Dear colleague,

Your InP p$^+$n photodiode gives a straight line when $1/C^2$ is plotted against reverse bias from 0 to 10 V. Suppose that one thing is altered: the bias point, the donor density, the acceptor density or the temperature. Which way does the capacitance move, and by how much?

\textbf{The law.} I take an abrupt junction with uniform, fully ionised dopings $N_A$ and $N_D$, no traps, nondegenerate carriers, and a sharp-edged depletion layer whose two edges stay inside the uniformly doped p and n layers. Forward voltage $V$ is positive, $V_R=-V$ is the reverse bias, and $q>0$. Charge balance, $N_Ax_p=N_Dx_n$, gives both products the value $N_{\rm eff}W$, where $W=x_p+x_n$ and $1/N_{\rm eff}=1/N_A+1/N_D$. Integrating the field over the layer gives
\begin{equation}
U\equiv V_{bi}+V_R=\frac{qN_{\rm eff}W^2}{2\varepsilon}.
\end{equation}
The charge per area is $qN_{\rm eff}W=\sqrt{2q\varepsilon N_{\rm eff}U}$. Its derivative with respect to $V_R$ is $C/A$, so
\begin{equation}
\left(\frac{A}{C}\right)^2=\frac{2(V_{bi}-V)}{q\varepsilon N_{\rm eff}} .
\end{equation}
The slope gives $N_{\rm eff}$, and the line reaches zero at $V=V_{bi}$. Zero hole current in equilibrium makes the field $(kT/q)\,d\ln p/dx$. Integrating from $p=n_i^2/N_D$ to $p=N_A$ gives
\begin{equation}
V_{bi}=\frac{kT}{q}\ln\frac{N_AN_D}{n_i^2}.
\end{equation}

\textbf{Starting point.} At 300 K I use the compiled static dielectric constant 12.34 (Rakita, 2019) and a junction area of 0.01 mm$^2$. The assumed model parameters are $N_D=$ 10¹⁶ cm$^{-3}$, $N_A=$ 10¹⁸ cm$^{-3}$ and $n_i=$ 10⁷ cm$^{-3}$. Then $V_{bi}=$ 1.191 V, and at $V_R=$ 5 V the model has $W=$ 0.923 $\mu$m and $C=$ 1.18 pF. $N_{\rm eff}$ lies below $N_D$ by the fraction $N_D/(N_A+N_D)$, which is 0.99\%: the slope reads essentially the lighter doping.

With primes for the altered diode, every prediction follows from
\begin{equation}
\frac{C'}{C}=\sqrt{\frac{N_{\rm eff}'}{N_{\rm eff}}\,\frac{U}{U'}} .
\end{equation}

\textbf{1. Reverse bias doubled, from 5 to 10 V.} \emph{Reasoning:} the layer widens, so $C$ falls. Since $V_{bi}$ is not doubled, $U$ less than doubles, and $C$ keeps more than $1/\sqrt2$ of its value.

\emph{Calculation:} $C'/C=\sqrt{U/U'}=$ 0.744, a fall of 25.6\%.

\textbf{2. Donor density doubled.} \emph{Reasoning:} a thinner layer now supplies the required charge, so $C$ should rise. The gain stays below $\sqrt2$ for two reasons: $N_{\rm eff}$ less than doubles, and $V_{bi}$ grows.

\emph{Calculation:} the intercept moves by $\Delta=(kT/q)\ln2=$ 17.9 mV, and the slope is multiplied by 0.505. At 5 V, $C$ rises by 40.5\%.

\textbf{3. Acceptor density doubled.} \emph{Reasoning:} two effects compete. The p-side part of the layer thins, which raises $C$ by a fixed fraction. The built-in voltage grows by the same $\Delta$ as before, which lowers $C$, but by a fraction that shrinks as $U$ grows. Hence $C$ falls at small $U$ and rises at large $U$.

\emph{Calculation:} the two effects cancel when $N_{\rm eff}'/N_{\rm eff}=U'/U$, that is, when
\begin{equation}
1+\frac{N_D}{2N_A+N_D}=1+\frac{\Delta}{U},
\qquad
V_R^{\times}=\Delta\,\frac{2N_A+N_D}{N_D}-V_{bi}.
\end{equation}
This puts the crossing at 2.41 V, inside your sweep. At zero bias $C$ falls by 0.498\%; at 10 V it rises by 0.168\%.

Doubling the acceptor density from $N_A=$ 10¹⁸ cm$^{-3}$, with $N_D=$ 10¹⁶ cm$^{-3}$ and the temperature of 300 K held fixed, changes $C$ as plotted here against reverse bias, with each of the two competing effects also shown alone. The gain from the larger $N_{\rm eff}$ is the same at every bias, while the loss from the larger $V_{bi}$ shrinks as the bias grows, so the net change passes through zero at $V_R^{\times}=$ 2.41 V.

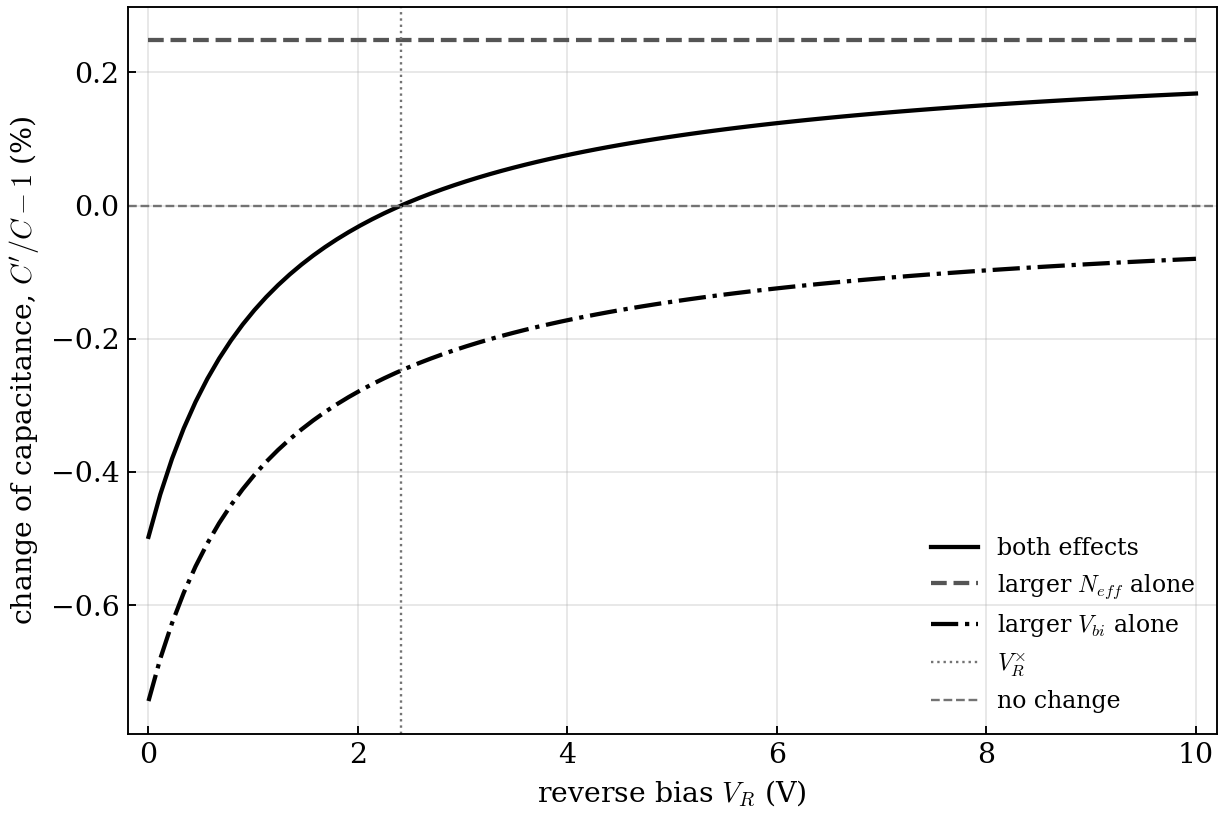

\textbf{4. Temperature raised from 300 to 350 K.} \emph{Reasoning:} $qV_{bi}$ is the gap minus the distances of the two neutral-side Fermi levels from their majority bands. At fixed doping, warming increases both distances. With the gap and $\varepsilon$ held fixed, $V_{bi}$ falls, the layer thins and $C$ rises. The slope stays put.

\emph{Calculation:} for parabolic bands with fixed masses, each effective density of states scales as $T^{3/2}$, so $n_i^2\propto T^3e^{-E_g/kT}$. Differentiating $V_{bi}$ at the starting temperature $T_0$ gives
\begin{equation}
\left.\frac{dV_{bi}}{dT}\right|_{T_0}=\frac{V_{bi}-E_g/q-3kT_0/q}{T_0}.
\end{equation}
The compiled gap of 1.35 eV (Wing, 2021) makes this −0.790 mV/K. Over the full step, the $n_i^2$ law lowers $V_{bi}$ by 40.5 mV. $C$ rises by 0.329\% at 5 V and by 1.75\% at zero bias.

The line therefore separates the causes. Warming shifts the intercept towards smaller $V_{bi}$ and leaves the slope alone. Doubling either doping shifts the intercept the other way by the same $\Delta$; the slope then tells you which side was changed.